## Logarithmic accumulation of an edge-thick profile on a resistive seed

A metal film that is plated on an insulating wafer and contacted at its rim carries the plating current laterally to the contact. The ohmic drop along the film makes the voltage that drives deposition larger at the rim than at the centre. This is the *terminal effect*. The deposit adds to the conducting cross-section, so the current distribution and the thickness profile evolve together. We derive this coupled evolution and show that, for a weak terminal effect, the edge-minus-centre thickness difference grows as the logarithm of the mean thickness.

### Premises and conventions

1. **Geometry.** The film covers one face of an insulating disc of radius $R$. Its thickness $h(r,t)$ depends on the distance $r$ from the axis and on the time $t$, and is positive and smooth. It starts as a seed of uniform thickness $h_0$. An equipotential ring at $r=R$ is the electrical contact.

2. **Conduction.** Seed and deposit obey Ohm's law with the same constant conductivity $\sigma$. The film is treated as a thin sheet: its potential $\varphi(r,t)$ does not vary across the thickness, its sheet conductance is $\sigma h$, and its surface area is taken equal to the projected area.

3. **Interface.** The electrolyte next to the film has a potential $\Phi(t)$ that is uniform over the wafer. The current density $j$ is counted positive for deposition, when conventional current passes from the electrolyte into the metal. It follows the linear law

$$
j=\frac{\eta}{\rho},\qquad \eta=\Phi+E_0-\varphi . \tag{1}
$$

Here $\eta$ is the cathodic driving voltage, $E_0$ is the constant value of $\varphi-\Phi$ at which the linear law gives zero current, and $\rho$ is the interfacial area resistance. The quantity $\rho$ has the dimension of resistance times area and is independent of position, time and current.

4. **Charge balance.** No charge is stored in the film or at the interface. The total current $I(t)>0$ leaves through the ring and may vary with time.

5. **Growth.** Faraday's law holds with a constant current efficiency $\chi$, molar volume $V_m$ of the deposit and charge number $n$. With $F$ the Faraday constant,

$$
\frac{\partial h}{\partial t}=k\,j,\qquad k=\frac{\chi V_m}{nF}. \tag{2}
$$

A sixth premise, the weakness of the terminal effect, is stated below, once the parameter that measures it has been identified. For any quantity $f$ on the wafer, $\Delta f$ denotes its value at the edge minus its value at the centre.

### The coupled equations for current and thickness

Let $K(r,t)$ be the radial current in the film per unit length of circumference, positive outwards. By Ohm's law $K=-\sigma h\,\partial\varphi/\partial r$. Since $\Phi$ and $E_0$ do not depend on $r$, Eq. (1) gives $\partial\varphi/\partial r=-\rho\,\partial j/\partial r$, and therefore

$$
K=\sigma\rho\,h\,\frac{\partial j}{\partial r}. \tag{3}
$$

By premise 4, the current that crosses a circle of radius $r$ within the film equals the current that has entered through the interface inside that circle. There is no point source on the axis, so

$$
2\pi rK=2\pi\int_0^r j(r',t)\,r'\,dr' .
$$

Substitution of Eq. (3) eliminates the sheet current:

$$
\sigma\rho\,h\,r\,\frac{\partial j}{\partial r}=\int_0^r j(r',t)\,r'\,dr' . \tag{4}
$$

At $r=R$ the right-hand side is $I/2\pi$. The condition at the contact is thus equivalent to fixing the area mean of the current density at $\bar j=I/\pi R^2$.

Let $m(t)$ be the area mean of the thickness. Averaging Eq. (2) over the wafer gives $dm/dt=k\bar j>0$. The mean thickness increases monotonically and can replace time as the independent variable. We define the normalised current density $w=j/\bar j$ and divide Eq. (2) by $dm/dt$:

$$
\frac{\partial h}{\partial m}=w,\qquad h=h_0\ \text{ at }\ m=h_0 . \tag{5}
$$

As radial coordinate we take the fraction of the wafer area that lies inside radius $r$,

$$
s=\frac{r^2}{R^2},\qquad 0\le s\le 1 .
$$

Then $r\,\partial/\partial r=2s\,\partial/\partial s$ and $r\,dr=\tfrac12R^2\,ds$, and an area mean is an integral over $s$ from 0 to 1. After division by $\bar j$, Eq. (4) reads

$$
2\sigma\rho\,h\,s\,\frac{\partial w}{\partial s}=\frac{R^2}{2}\int_0^s w\,ds' .
$$

Collecting the constants, we obtain

$$
s\,h\,\frac{\partial w}{\partial s}=\lambda\int_0^s w\,ds',\qquad \int_0^1 w\,ds=1, \tag{6}
$$

with

$$
\lambda=\frac{R^2}{4\sigma\rho}. \tag{7}
$$

The product $\sigma\rho$ is a length, so $\lambda$ is a length too. Equations (5) and (6) form a closed problem for $h(s,m)$ and $w(s,m)$. Neither $I(t)$ nor $k$ appears in it. Under premises 1 to 5, the profile reached at a given mean thickness is therefore independent of the magnitude of the plating current and of its variation in time.

### The measure of the terminal effect

The dimensionless ratio of $\lambda$ to the mean thickness is

$$
\varepsilon=\frac{\lambda}{m}=\frac{R^2}{4\sigma\rho\,m},\qquad \varepsilon_0=\frac{\lambda}{h_0}. \tag{8}
$$

It is a ratio of two resistances. If a uniform current density $\bar j$ enters a uniform film of thickness $m$, the charge balance gives $K=\bar jr/2$, and the potential drop from centre to rim is

$$
\varphi(0)-\varphi(R)=\int_0^R\frac{\bar j\,r}{2\sigma m}\,dr=\frac{\bar jR^2}{4\sigma m}=\frac{I}{4\pi\sigma m}.
$$

The film thus presents a lateral resistance $1/(4\pi\sigma m)$. The interface of the whole wafer presents the resistance $\rho/\pi R^2$. The first divided by the second is $\varepsilon$.

Since $m$ increases, $\varepsilon$ has its largest value $\varepsilon_0$ on the bare seed. The remaining premise can now be stated.

6. **Weak terminal effect.** The initial ratio satisfies $\varepsilon_0\ll1$, so that the solution can be expanded in powers of it.

### The sign of the profile

The direction of the non-uniformity follows without premise 6. Divide Eq. (6) by $sh$ and integrate from the centre, at fixed $m$:

$$
w(s)=w(0)+\lambda\,(Tw)(s),\qquad (Tf)(s)=\int_0^s\frac{ds'}{s'\,h(s')}\int_0^{s'}f(s'')\,ds'' .
$$

The operator $T$ turns a positive function into a positive, increasing one. If $h_{\min}$ is the smallest thickness on the wafer, $T$ applied to $s^p$ gives at most $s^{p+1}/[(p+1)^2h_{\min}]$. By induction, $p$ applications of $T$ to the constant 1 give at most $(s/h_{\min})^p/(p!)^2$. Repeated substitution of the equation into itself therefore converges for every $\lambda$, with a remainder that tends to zero, and yields

$$
w(s)=w(0)\sum_{p=0}^{\infty}\lambda^p\,(T^p1)(s). \tag{9}
$$

The sum is positive and increases with $s$. The normalisation in Eq. (6) then requires $w(0)>0$. Hence the current density is positive everywhere and increases from the centre to the edge at every stage of growth.

Two consequences follow from Eq. (5). The film thickens at every point, so $h\ge h_0$. Also $d(\Delta h)/dm=\Delta w>0$, so the edge-minus-centre difference increases throughout the process, and further plating does not remove a difference that has already formed.

On the bare seed $h=h_0$ is uniform, and the bound on $T^p1$ becomes an equality. The sum in Eq. (9) is then $\sum_p(\varepsilon_0s)^p/(p!)^2=I_0(2\sqrt{\varepsilon_0s})$, where $I_\nu$ denotes the modified Bessel function of the first kind. Integration term by term gives its area mean as $I_1(2\sqrt{\varepsilon_0})/\sqrt{\varepsilon_0}$. The initial current distribution is thus

$$
w(s,h_0)=\frac{\sqrt{\varepsilon_0}\;I_0(2\sqrt{\varepsilon_0s})}{I_1(2\sqrt{\varepsilon_0})}. \tag{10}
$$

### First order: the logarithmic law

When thicknesses are measured in units of $h_0$, the single parameter in Eqs. (5) and (6) is $\varepsilon_0=\lambda/h_0$. An expansion in $\varepsilon_0$ is therefore an expansion in $\lambda$ at fixed $h_0$ and $m$. For $\lambda=0$, Eq. (6) gives $\partial w/\partial s=0$, so $w=1$ and $h=m$. We write

$$
w=1+\lambda w_1+\lambda^2w_2+\dots,\qquad h=m+\lambda h_1+\lambda^2h_2+\dots \tag{11}
$$

The leading terms already carry the full area means of $w$ and $h$, so each correction has zero area mean. Equation (5) requires $\partial h_p/\partial m=w_p$ for $p\ge1$, with each correction $h_p$ vanishing at $m=h_0$.

The terms of first order in $\lambda$ in Eq. (6) are

$$
s\,m\,\frac{\partial w_1}{\partial s}=\int_0^s ds'=s .
$$

The thickness correction $h_1$ does not enter here, because it multiplies a gradient of $w$ that is itself of first order. Hence $\partial w_1/\partial s=1/m$, and the condition of zero mean fixes the constant of integration:

$$
w_1=\frac{s-\tfrac12}{m}. \tag{12}
$$

To first order the current distribution is a parabola in $r$, with an edge-minus-centre difference $\Delta w=\lambda/m=\varepsilon$. Its shape stays fixed during growth, and its amplitude falls inversely with the mean thickness.

The thickness correction is the integral of Eq. (12) over the growth history. With the abbreviation $L=\ln(m/h_0)$,

$$
h_1=\int_{h_0}^{m}\frac{s-\tfrac12}{m'}\,dm'=\left(s-\tfrac12\right)L . \tag{13}
$$

In the original variables the profile is, to first order,

$$
h(r)=m+\frac{R^2}{4\sigma\rho}\left(\frac{r^2}{R^2}-\frac12\right)\ln\frac{m}{h_0}. \tag{14}
$$

The local thickness equals the mean at $r=R/\sqrt2$. The centre lies below the mean by as much as the edge lies above it. Subtracting the value at $r=0$ from that at $r=R$, at the final mean thickness $m=h_f$, gives the result:

$$
\boxed{\;\Delta h=h(R)-h(0)=\frac{R^2}{4\sigma\rho}\,\ln\frac{h_f}{h_0}\;} \tag{15}
$$

It holds under premises 1 to 5, to first order in $\varepsilon_0$. The logarithm arises because a mean increment $dm$ is deposited with a relative edge excess $\lambda/m$ and so adds $\lambda\,dm/m$ to the difference. Equal *ratios* of mean thickness contribute equal amounts to $\Delta h$.

### A bound valid for any final thickness

The logarithm in Eq. (15) grows without limit, so we must establish that the error of the first-order result stays under control during prolonged growth. We do this from the unexpanded equations, for any $\varepsilon_0<1$.

Let $A(s)=s^{-1}\int_0^s w\,ds'$ be the mean of $w$ over the inner area fraction $s$. Since $w$ increases with $s$ and has overall mean 1, we have $w(0)\le A\le1$. Equation (6) gives $\partial w/\partial s=\lambda A/h$, and integration across the wafer gives

$$
\Delta w=\lambda\int_0^1\frac{A(s)}{h(s)}\,ds . \tag{16}
$$

With $A\le1$ and $h\ge h_0$, this implies $\Delta w\le\varepsilon_0$. The mean value 1 lies between $w(0)$ and $w(1)$, so no value of $w$ differs from 1 by more than $\Delta w$:

$$
1-\varepsilon_0\le w\le1+\varepsilon_0 .
$$

Integrating these inequalities according to Eq. (5) places $h-h_0$ between $(1-\varepsilon_0)(m-h_0)$ and $(1+\varepsilon_0)(m-h_0)$. Because $h_0$ itself lies between $(1-\varepsilon_0)h_0$ and $(1+\varepsilon_0)h_0$, addition gives

$$
(1-\varepsilon_0)\,m\le h\le(1+\varepsilon_0)\,m .
$$

We now return to Eq. (16) with these bounds on $h$ and with $1-\varepsilon_0\le A\le1$:

$$
\frac{1-\varepsilon_0}{1+\varepsilon_0}\,\frac{\lambda}{m}\le\Delta w\le\frac{1}{1-\varepsilon_0}\,\frac{\lambda}{m}.
$$

Since $d(\Delta h)/dm=\Delta w$, integration from $h_0$ to $h_f$ yields

$$
\frac{1-\varepsilon_0}{1+\varepsilon_0}\,\lambda\ln\frac{h_f}{h_0}\;\le\;\Delta h\;\le\;\frac{1}{1-\varepsilon_0}\,\lambda\ln\frac{h_f}{h_0}. \tag{17}
$$

The two prefactors do not contain $h_f$, and both tend to 1 as $\varepsilon_0\to0$. The relative error of Eq. (15) therefore vanishes with $\varepsilon_0$ uniformly in the final thickness. Premise 6 is a condition on the seed, and no restriction on $h_f/h_0$ has to be added to it.

### Second order: the leading correction

The next order gives the sign and size of the leading error. The terms in $\lambda^2$ of Eq. (6) are

$$
s\,m\,\frac{\partial w_2}{\partial s}+s\,h_1\,\frac{\partial w_1}{\partial s}=\int_0^s w_1\,ds'=\frac{s(s-1)}{2m}.
$$

Inserting Eqs. (12) and (13) and dividing by $sm$, we find

$$
\frac{\partial w_2}{\partial s}=\frac{1}{m^2}\left[\frac{s-1}{2}-\left(s-\tfrac12\right)L\right]. \tag{18}
$$

The first term in the bracket describes the redistribution of current: less current enters near the centre than in the uniform case, so less has to cross each circle. The second term describes the feedback of the profile on the sheet conductance, which is below its mean in the inner half of the area and above it in the outer half.

Integrating Eq. (18) and choosing the constants so that the area mean vanishes gives

$$
w_2=\frac{P(s)-L\,Q(s)}{m^2},\qquad P=\frac{s^2}{4}-\frac s2+\frac16,\qquad Q=\frac{s^2}{2}-\frac s2+\frac1{12}. \tag{19}
$$

The integration over the growth history needs two integrals, the second of which follows by parts:

$$
\int_{h_0}^m\frac{dm'}{m'^2}=\frac1{h_0}-\frac1m,\qquad \int_{h_0}^m\frac{\ln(m'/h_0)}{m'^2}\,dm'=\frac1{h_0}-\frac{1+L}{m}.
$$

Hence

$$
h_2=P(s)\left(\frac1{h_0}-\frac1m\right)-Q(s)\left(\frac1{h_0}-\frac{1+L}{m}\right). \tag{20}
$$

From Eq. (19), $\Delta P=-\tfrac14$ and $\Delta Q=0$. At this order the conductance feedback changes the shape of the profile but leaves the edge-minus-centre difference unchanged, because the added drop in the inner half of the area cancels the reduced drop in the outer half. The current difference is $\Delta w=\varepsilon-\varepsilon^2/4$, and the thickness difference through second order is

$$
\Delta h=\lambda\ln\frac{h_f}{h_0}-\frac{\lambda^2}{4}\left(\frac1{h_0}-\frac1{h_f}\right). \tag{21}
$$

The correction is negative, and its magnitude approaches the finite limit $\lambda\varepsilon_0/4$ as $h_f\to\infty$. Relative to the first-order term its magnitude is

$$
\delta=\frac{\varepsilon_0}{4}\,\frac{1-h_0/h_f}{\ln(h_f/h_0)}\le\frac{\varepsilon_0}{4}, \tag{22}
$$

where the inequality follows from $\ln y\ge1-1/y$ for $y\ge1$.

### The logarithm at the centre of the wafer

One form of the logarithmic law holds without premise 6. Let $h_c(m)$ be the thickness at the centre. As $s\to0$ the inner mean $A$ tends to $w(0)$, so Eq. (6) becomes $h_c\,\partial w/\partial s=\lambda w$ at $s=0$. Replacing $w$ by $\partial h/\partial m$ and exchanging the order of the derivatives, we have

$$
\frac{d}{dm}\left(\frac{\partial h}{\partial s}\right)_{s=0}=\frac{\lambda}{h_c}\,\frac{dh_c}{dm}.
$$

The seed is flat and has $h_c=h_0$, so integration gives

$$
\left(\frac{\partial h}{\partial s}\right)_{s=0}=\lambda\ln\frac{h_c}{h_0}. \tag{23}
$$

The coefficient of $r^2$ in the profile near the axis is thus logarithmic in the centre thickness for any strength of the terminal effect. Premise 6 supplies the two further steps that lead from Eq. (23) to Eq. (15). It makes the profile linear in $s$, so that the slope at the centre equals $\Delta h$, and it allows $h_c$ to be replaced by the mean thickness.

### Consequences of the first-order law

**Accumulation.** Each doubling of the mean thickness adds $\lambda\ln2$ to $\Delta h$. Half of the final difference is present when $\ln(m/h_0)=\tfrac12\ln(h_f/h_0)$, that is, at the geometric mean $m=\sqrt{h_0h_f}$. Doubling the seed thickness at fixed $h_f$ subtracts $\lambda\ln2$ from the final difference, whereas doubling $\rho$ halves it and doubling $R$ multiplies it by four.

**Relative non-uniformity.** The ratio of the difference to the mean thickness and its derivative are

$$
U=\frac{\Delta h}{m}=\frac{\lambda}{m}\ln\frac{m}{h_0},\qquad \frac{dU}{dm}=\frac{\lambda\,(1-L)}{m^2}. \tag{24}
$$

The ratio starts at zero, reaches its maximum $\varepsilon_0/e$ at $m=e\,h_0$, where $e$ is the base of natural logarithms, and then decreases towards zero. Beyond this maximum the film becomes more uniform in relative terms while its absolute thickness difference continues to grow.

**Required interfacial resistance.** Solving Eq. (24) for $\rho$ at $m=h_f$ shows that a final tolerance $U\le U_*$ is met if

$$
\rho\ge\frac{R^2}{4\sigma\,U_*h_f}\ln\frac{h_f}{h_0}. \tag{25}
$$

### Numerical illustration

Consider a wafer of diameter 100 mm on which a film representing gold grows from a seed of $h_0$ = 100 nm to a mean thickness of $h_f$ = 2000 nm. The interfacial area resistance is $\rho$ = 20 Ω cm². For seed and deposit we take an assumed conductivity of $\sigma$ = 4 × 10⁷ S/m, so the results below are those of this model film.

The lateral resistance of the seed is $1/(4\pi\sigma h_0)$ = 0.0199 Ω, and the resistance of the interface is $\rho/\pi R^2$ = 0.255 Ω. Their ratio is $\varepsilon_0$ = 0.0781, which is below a tenth, and the length of Eq. (7) is $\lambda$ = 7.81 nm. On the bare seed the Bessel solution (10) gives $\Delta w$ = 0.07663, compared with 0.07812 at first order and 0.07660 through second order.

With $\ln(h_f/h_0)$ = 2.996, Eq. (15) gives the final edge-minus-centre difference

$\Delta h$ = **23.4 nm**,

which is 1.17 % of the mean thickness. By Eq. (14), the edge lies 11.7 nm above the mean and the centre the same distance below it. The table follows the growth through the maximum of $U$ (second row) and the geometric mean thickness (third row).

| Mean thickness $m$ (nm) | Current difference $\varepsilon$ (%) | $\Delta h$, Eq. (15) (nm) | $U$, Eq. (24) (%) |
|---|---|---|---|
| 100 | 7.81 | 0 | 0 |
| 272 | 2.87 | 7.81 | 2.87 |
| 447 | 1.75 | 11.7 | 2.62 |
| 1000 | 0.781 | 18.0 | 1.80 |
| 2000 | 0.391 | 23.4 | 1.17 |

Half of the final difference has formed when 18.3 % of the metal to be plated has been deposited. If the first-order current distribution of the bare seed persisted throughout, the difference would be $\varepsilon_0(h_f-h_0)$ = 148 nm, so the rising conductance of the film reduces it by a factor of 6.34. By Eq. (25), a final tolerance of 1 % requires an interfacial area resistance of at least 23.4 Ω cm².

The inequalities (17) confine the solution of the unexpanded equations to between 20.0 nm and 25.4 nm. Within this interval, the second-order formula (21) gives 23.26 nm against the first-order value of 23.40 nm, a reduction by $\delta$ = 0.619 %.

The mean thickness $m$ runs along the logarithmic axis of the figure, which follows $\Delta h$ during growth at fixed $h_0$ = 100 nm and $\lambda$ = 7.81 nm. The first-order law is a straight line that reaches half its final value at the geometric mean thickness of 447 nm, and the second-order curve lies barely below it. The bounds (17) enclose both curves and stay in a fixed ratio to the first-order line throughout the growth.

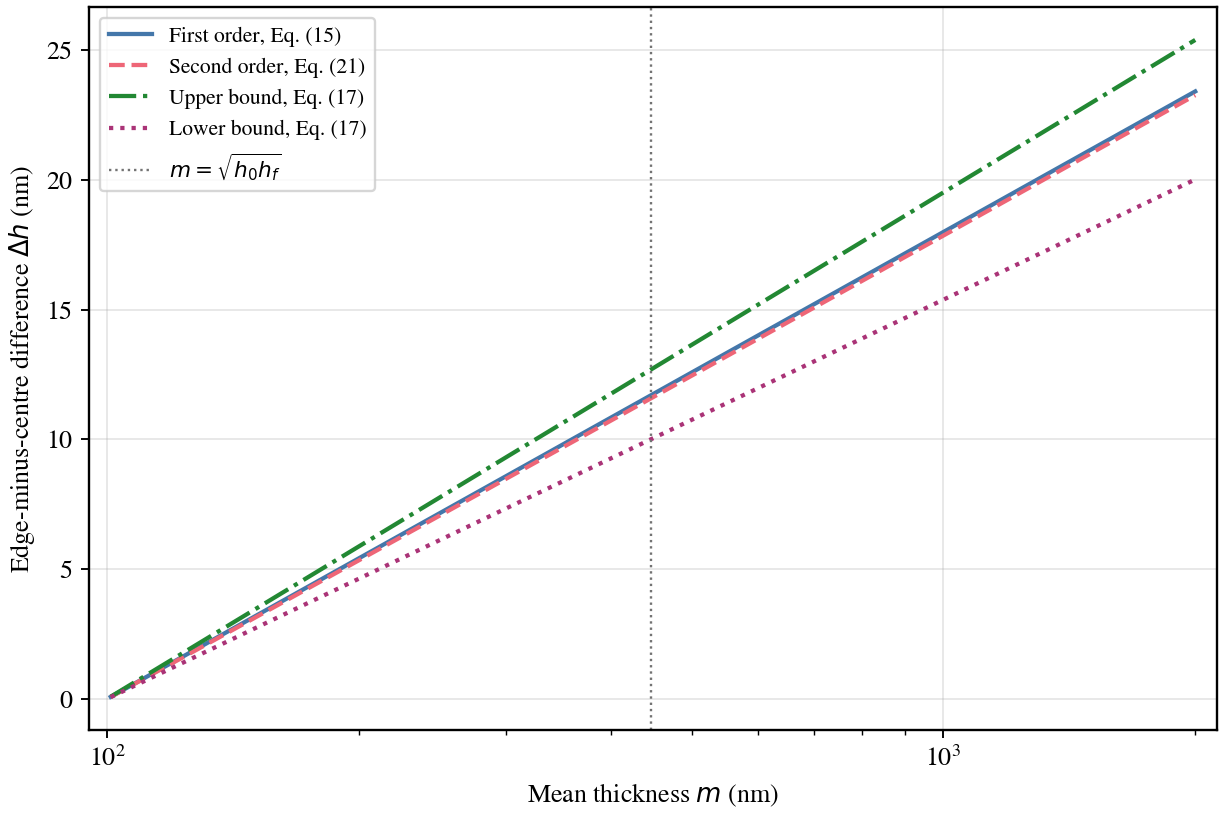

